A Fourier-space quantum adder turns the phases of one $n$-qubit register by amounts set by another. Its controlled rotations have angles $2\pi/2^d$, where the whole number $d\ge1$ is called the gate distance; a cutoff $m$ omits those with $d>m$. With ideal gates, the correct sum then has amplitude $z^C$, where $z=e^{-i\theta}\cos\theta$, $\theta=\pi/2^m$, and $C$ counts the carries into bit positions 1 to $K=n-m$.

Blue shows the loss for definite numbers producing $K$ carries, the worst case; $P$ is the probability of a correct sum. Salmon shows an equal superposition of a carry-free sum and a $K$-carry sum.

**Exercise**

1. You test the 64-qubit adder only on definite numbers and choose the smallest $m$ with loss below 0.15. How does the superposition fare there, and which cutoff brings it within the same tolerance?
2. Does shrinking or turning of the amplitude explain the difference?
3. If you undid the known phase of the $K$-carry branch, what loss would remain at your chosen cutoff?

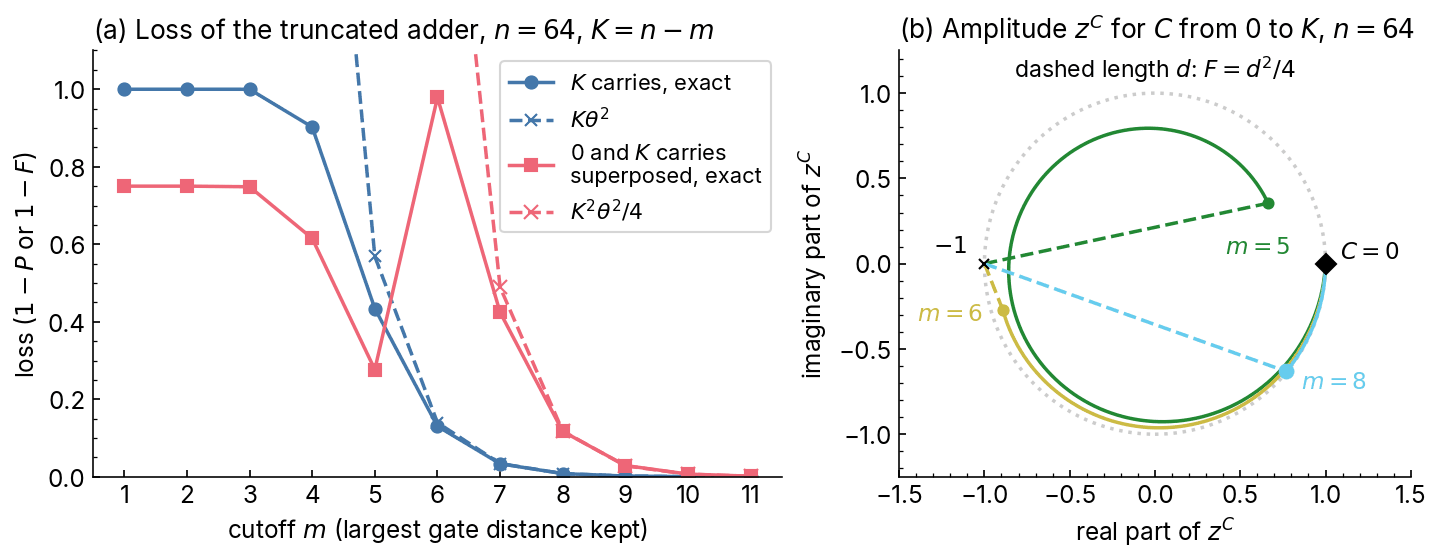

**Solution**

1. Blue first drops below 0.15 at $m=6$, exactly where salmon peaks: the superposition is almost entirely spoiled. Salmon enters the tolerance at $m=8$.

2. Turning. In panel (b), the yellow endpoint remains near the dotted circle, so little amplitude is lost. Its phase, however, has moved by $K\theta=58\times180^\circ/64\approx163^\circ$. The two branches nearly have opposite signs, hence the short dashed line to $-1$ and the tiny fidelity $F$. The green path shrinks more, but turns almost full circle, which brings the branches partly back into step. That is why fewer gates do better at $m=5$.

3. Blue gives $P\approx0.87$ at $m=6$, so $|z^K|=\sqrt{0.87}\approx0.93$. With the phases aligned,
$$F=\frac{(1+0.93)^2}{4}\approx0.93,$$
leaving a loss of about 0.07. One fixed correction suffices for these two branches. A general superposition contains many carry counts, each with its own phase $-C\theta$; raising $m$ by one halves the turn per carry for all of them.